# Anisotropic Dyakonov–Perel spin relaxation in a [001] electron gas

In a two-dimensional electron gas with both Rashba and Dresselhaus coupling, the spin lifetime depends on the direction of the spin. This page derives the three lifetimes and evaluates them for a model gated InGaAs/InAlAs channel.

## Result

$$
\frac1{\tau_z}=\frac{4k_F^2}{\hbar^2}\left[(\alpha^2+\beta^2)\tau_1+\beta_3^2\tau_3\right],\qquad
\frac1{\tau_\pm}=\frac{2k_F^2}{\hbar^2}\left[(\alpha\pm\beta)^2\tau_1+\beta_3^2\tau_3\right]
$$

With the sign conventions below, $\tau_-$ belongs to spin along $[110]$, $\tau_+$ to spin along $[\bar110]$, and $\tau_z$ to spin along the growth axis $[001]$. The coefficient $\beta$ is the Dresselhaus coefficient after the cubic term has renormalised it (step 1).

## Premises

1. One parabolic, isotropic subband is occupied. The gas is degenerate, so a small excess spin sits at the Fermi circle $k=k_F$.
2. Scattering is elastic and independent of spin. It conserves $k$, and its rate per unit angle $W(\vartheta)$ depends on the scattering angle alone, with $W(\vartheta)=W(-\vartheta)$.
3. The spin polarisation is uniform in space, and there is no magnetic field.
4. The precession frequency $\Omega$ satisfies $\Omega\tau\ll1$, where $\tau$ stands for the relaxation times $\tau_n$ defined in step 2.

The axes are $x\parallel[100]$, $y\parallel[010]$, $z\parallel[001]$. The Rashba and bulk Dresselhaus terms are taken as

$$
H_R=\alpha(k_y\sigma_x-k_x\sigma_y),
$$

$$
H_D=\gamma\left[\sigma_xk_x(k_y^2-k_z^2)+\sigma_yk_y(k_z^2-k_x^2)+\sigma_zk_z(k_x^2-k_y^2)\right].
$$

## Step 1: the spin-orbit field

**Average over the subband.** A bound state has $\langle k_z\rangle=0$, so the $\sigma_z$ term drops out. With $\beta_1=\gamma\langle k_z^2\rangle$,

$$
H_D=\beta_1(-k_x\sigma_x+k_y\sigma_y)+\gamma k_xk_y(k_y\sigma_x-k_x\sigma_y).
$$

**Rotate the axes.** Let $u\parallel[110]$ and $v\parallel[\bar110]$, so that $(u,v,z)$ is right-handed:

$$
k_u=\frac{k_x+k_y}{\sqrt2},\qquad k_v=\frac{-k_x+k_y}{\sqrt2},
$$

and likewise for $\sigma_u,\sigma_v$. Substitution gives three identities:

- $k_y\sigma_x-k_x\sigma_y=k_v\sigma_u-k_u\sigma_v$
- $-k_x\sigma_x+k_y\sigma_y=k_v\sigma_u+k_u\sigma_v$
- $k_xk_y=(k_u^2-k_v^2)/2$

**Separate the harmonics.** Measure the angle $\varphi$ of $\mathbf k$ from $[110]$, so $k_u=k\cos\varphi$ and $k_v=k\sin\varphi$. The cubic term becomes

$$
\frac{\gamma k^3}{2}\cos2\varphi\,(\sin\varphi\,\sigma_u-\cos\varphi\,\sigma_v).
$$

Now use $2\cos2\varphi\sin\varphi=\sin3\varphi-\sin\varphi$ and $2\cos2\varphi\cos\varphi=\cos3\varphi+\cos\varphi$. With $\beta_3=\gamma k^2/4$, the cubic term equals

$$
\beta_3k\left[(\sin3\varphi-\sin\varphi)\sigma_u-(\cos3\varphi+\cos\varphi)\sigma_v\right].
$$

Its first-harmonic part has the form of the linear Dresselhaus term with the opposite sign. Both combine into

$$
\beta=\beta_1-\beta_3=\gamma\left(\langle k_z^2\rangle-\frac{k^2}{4}\right).
$$

**Read off the field.** Writing the sum as $H_R+H_D=\tfrac{\hbar}{2}\boldsymbol\Omega\cdot\boldsymbol\sigma$ gives

$$
\Omega_u=\frac{2k}{\hbar}\left[(\alpha+\beta)\sin\varphi+\beta_3\sin3\varphi\right],
$$

$$
\Omega_v=-\frac{2k}{\hbar}\left[(\alpha-\beta)\cos\varphi+\beta_3\cos3\varphi\right],\qquad \Omega_z=0.
$$

From here on, $k=k_F$. The first and third harmonics of the field are called $\boldsymbol\Omega_1$ and $\boldsymbol\Omega_3$.

## Step 2: the kinetic equation

The Heisenberg equation for $\tfrac{\hbar}{2}\boldsymbol\Omega\cdot\boldsymbol\sigma$ gives precession, $\dot{\mathbf s}=\boldsymbol\Omega\times\mathbf s$. Adding collisions, the spin $\mathbf s(\varphi,t)$ on the Fermi circle obeys

$$
\frac{\partial\mathbf s}{\partial t}=\boldsymbol\Omega(\varphi)\times\mathbf s+\int_{-\pi}^{\pi}W(\vartheta)\left[\mathbf s(\varphi+\vartheta)-\mathbf s(\varphi)\right]d\vartheta .
$$

Acting on $e^{in\varphi}$, the collision integral multiplies it by $\int W(e^{in\vartheta}-1)\,d\vartheta$. Since $W$ is even, the sine part vanishes and the factor is $-1/\tau_n$, with

$$
\frac1{\tau_n}=\int_{-\pi}^{\pi}W(\vartheta)(1-\cos n\vartheta)\,d\vartheta .
$$

Thus $\tau_1$ is the momentum relaxation time. The mean spin, $n=0$, is untouched by collisions.

## Step 3: eliminate the anisotropic part

Split $\mathbf s=\mathbf S+\delta\mathbf s$, where $\mathbf S=\langle\mathbf s\rangle$ is the average over $\varphi$ and $\langle\delta\mathbf s\rangle=0$. Because $\langle\boldsymbol\Omega\rangle=0$, averaging the kinetic equation gives

$$
\dot{\mathbf S}=\langle\boldsymbol\Omega\times\delta\mathbf s\rangle .
$$

Subtracting this from the kinetic equation leaves

$$
\frac{\partial\,\delta\mathbf s}{\partial t}=\boldsymbol\Omega\times\mathbf S+\left(\boldsymbol\Omega\times\delta\mathbf s-\langle\boldsymbol\Omega\times\delta\mathbf s\rangle\right)-\sum_{n}\frac{\delta\mathbf s_n}{\tau_n},
$$

where $\delta\mathbf s_n$ is the $n$-th harmonic of $\delta\mathbf s$, with $n\ge1$.

Balancing the source $\boldsymbol\Omega\times\mathbf S$ against collisions gives $\delta s\sim\Omega\tau S$. Compare the other terms with the source, which is of order $\Omega S$:

- The bracket is of order $\Omega^2\tau S$, smaller by $\Omega\tau$.
- After an initial transient of a few $\tau$, $\delta\mathbf s$ follows $\mathbf S$, which changes at a rate of order $\Omega^2\tau$. The time derivative is then smaller than the source by $(\Omega\tau)^2$.

To leading order, therefore,

$$
\delta\mathbf s=\tau_1\boldsymbol\Omega_1\times\mathbf S+\tau_3\boldsymbol\Omega_3\times\mathbf S .
$$

**Why this survives at $\alpha\approx\beta$.** There $\Omega_v$ is much smaller than $\Omega_u$ if $\beta_3$ is small too, so a correction involving $\Omega_u$ might compete with the small rate of $S_u$. It does not: $S_u$ enters the equation for $\delta\mathbf s$ through the source $-\Omega_vS_u\hat{\mathbf z}$, and the response returns through $\dot S_u=\langle\Omega_v\,\delta s_z\rangle$. Each correction to this rate carries the same two factors of $\Omega_v$ as the leading term, and is smaller by powers of $\Omega\tau$.

## Step 4: average over the Fermi circle

Insert $\delta\mathbf s$ into the equation for $\mathbf S$. Products of the first and third harmonics average to zero, which leaves

$$
\dot{\mathbf S}=\sum_{n=1,3}\tau_n\langle\boldsymbol\Omega_n\times(\boldsymbol\Omega_n\times\mathbf S)\rangle
=-\sum_{n=1,3}\tau_n\left\langle\Omega_n^2\,\mathbf S-\boldsymbol\Omega_n(\boldsymbol\Omega_n\cdot\mathbf S)\right\rangle .
$$

The off-diagonal element between $u$ and $v$ contains $\langle\sin n\varphi\cos n\varphi\rangle=0$, and those involving $z$ vanish because $\Omega_z=0$. Each of $S_u,S_v,S_z$ therefore decays exponentially by itself. A component is relaxed by the field perpendicular to it:

$$
\frac1{\tau_u}=\sum_n\tau_n\langle\Omega_{n,v}^2\rangle,\qquad
\frac1{\tau_v}=\sum_n\tau_n\langle\Omega_{n,u}^2\rangle,\qquad
\frac1{\tau_z}=\sum_n\tau_n\langle\Omega_{n,u}^2+\Omega_{n,v}^2\rangle .
$$

With $\langle\sin^2n\varphi\rangle=\langle\cos^2n\varphi\rangle=\tfrac12$,

$$
\frac1{\tau_u}=\frac{4k_F^2}{\hbar^2}\cdot\frac12\left[(\alpha-\beta)^2\tau_1+\beta_3^2\tau_3\right]=\frac1{\tau_-},
$$

$$
\frac1{\tau_v}=\frac{4k_F^2}{\hbar^2}\cdot\frac12\left[(\alpha+\beta)^2\tau_1+\beta_3^2\tau_3\right]=\frac1{\tau_+}.
$$

The expression for $1/\tau_z$ is the sum of these two. Since $(\alpha+\beta)^2+(\alpha-\beta)^2=2(\alpha^2+\beta^2)$, it is the stated result.

## Consequences

**Sum and difference.**

$$
\frac1{\tau_z}=\frac1{\tau_+}+\frac1{\tau_-},\qquad
\frac1{\tau_+}-\frac1{\tau_-}=\frac{8k_F^2}{\hbar^2}\,\alpha\beta\,\tau_1 .
$$

The cubic third-harmonic term cancels from the difference. Reversing the sign of $\alpha$ exchanges the two in-plane lifetimes.

**Longest lifetime.** At fixed $k_F$, $\beta$, $\beta_3$ and scattering times, $1/\tau_-$ is smallest at $\alpha=\beta$, that is at $\alpha=\beta_1-\beta_3$ and not at $\alpha=\beta_1$. The remaining lifetime is

$$
\tau_-^{\max}=\frac{\hbar^2}{2k_F^2\beta_3^2\tau_3}.
$$

## Numerical illustration: a gated InGaAs/InAlAs channel

The channel is a model with hard walls and an assumed width $w=$ 8 nm, for which $\langle k_z^2\rangle=(\pi/w)^2$. The sheet density is 5 × 10¹¹ cm$^{-2}$. The assumed spin-orbit parameters are $\gamma=$ 27 meV nm$^3$ and, at the chosen gate voltage, $\alpha=$ 4.2 meV nm.

For the scattering, assume

$$
W(\vartheta)=\frac{1}{2\pi\tau_q}\,\frac{1-g^2}{1-2g\cos\vartheta+g^2},\qquad\text{which gives}\qquad \frac1{\tau_n}=\frac{1-g^n}{\tau_q},
$$

with assumed values $\tau_q=$ 0.02 ps and $g=$ 0.5.

**Field and scattering times.** Two spin states per $\mathbf k$ give $k_F=\sqrt{2\pi n}$ for sheet density $n$.

| Quantity | Value |
|---|---|
| $k_F$ | 0.177 nm$^{-1}$ |
| $\beta_1$ | 4.16 meV nm |
| $\beta_3$ | 0.212 meV nm |
| $\beta=\beta_1-\beta_3$ | 3.95 meV nm |
| $\tau_1$ | 0.0400 ps |
| $\tau_3$ | 0.0229 ps |

**Check of premise 4.** The precession frequency is bounded by $2k_F(\alpha+\beta+\beta_3)/\hbar$. Multiplied by $\tau_1$, the longest of the $\tau_n$ here, this bound is 0.180.

**Lifetimes.** The last column comes from a numerical solution of the kinetic equation of step 2, with harmonics up to $|n|=5$ and without the expansion of step 3. It lists the time integral of a mean-spin component that starts at 1 with $\delta\mathbf s=0$. For exponential decay this integral equals the lifetime.

| Spin direction | Lifetime | Formula (ps) | Kinetic equation (ps) |
|---|---|---|---|
| $[110]$ | $\tau_-$ | 1970 | 1980 |
| $[\bar110]$ | $\tau_+$ | 2.59 | 2.61 |
| $[001]$ | $\tau_z$ | 2.59 | 2.60 |

The two columns agree within 1 %. The in-plane anisotropy is $\tau_-/\tau_+=$ 761, and the third harmonic supplies a fraction 0.294 of $1/\tau_-$.

If the gate brings $\alpha$ down to $\beta$ at unchanged density, channel profile and scattering, $\tau_-$ rises to $\tau_-^{\max}=$ 6710 ps. In this model, the cubic Dresselhaus term then sets the lifetime along $[110]$.

The lifetime $\tau_-$ has a narrow maximum at $\alpha=\beta$, and at $\alpha=\beta_1$ it has already fallen to 2440 ps. The curve shows the formula for $\tau_-$ as $\alpha$ alone varies, with the sheet density fixed at 5 × 10¹¹ cm$^{-2}$, $w=$ 8 nm, $\gamma=$ 27 meV nm$^3$, $\tau_q=$ 0.02 ps and $g=$ 0.5.

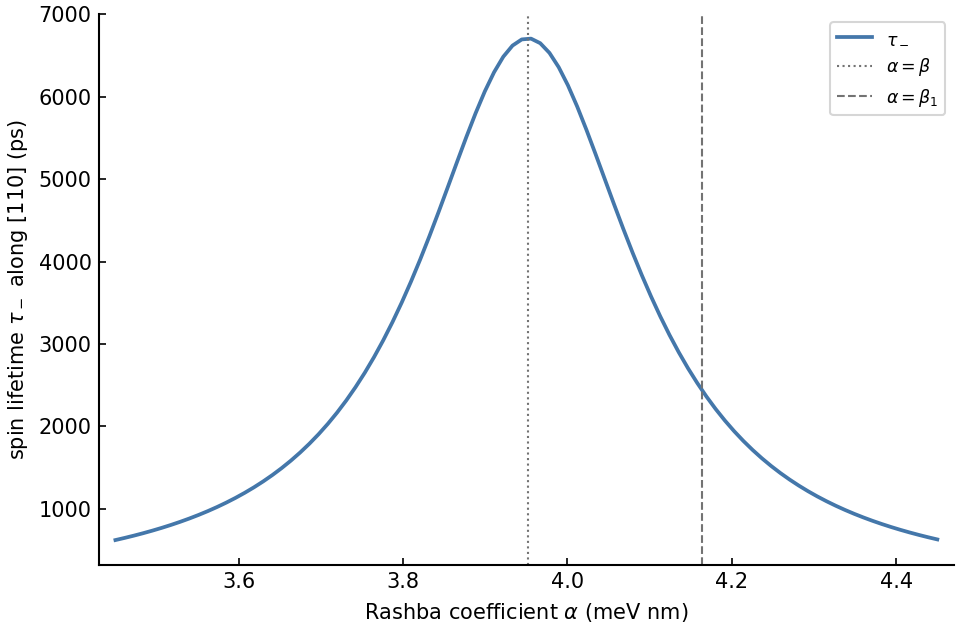

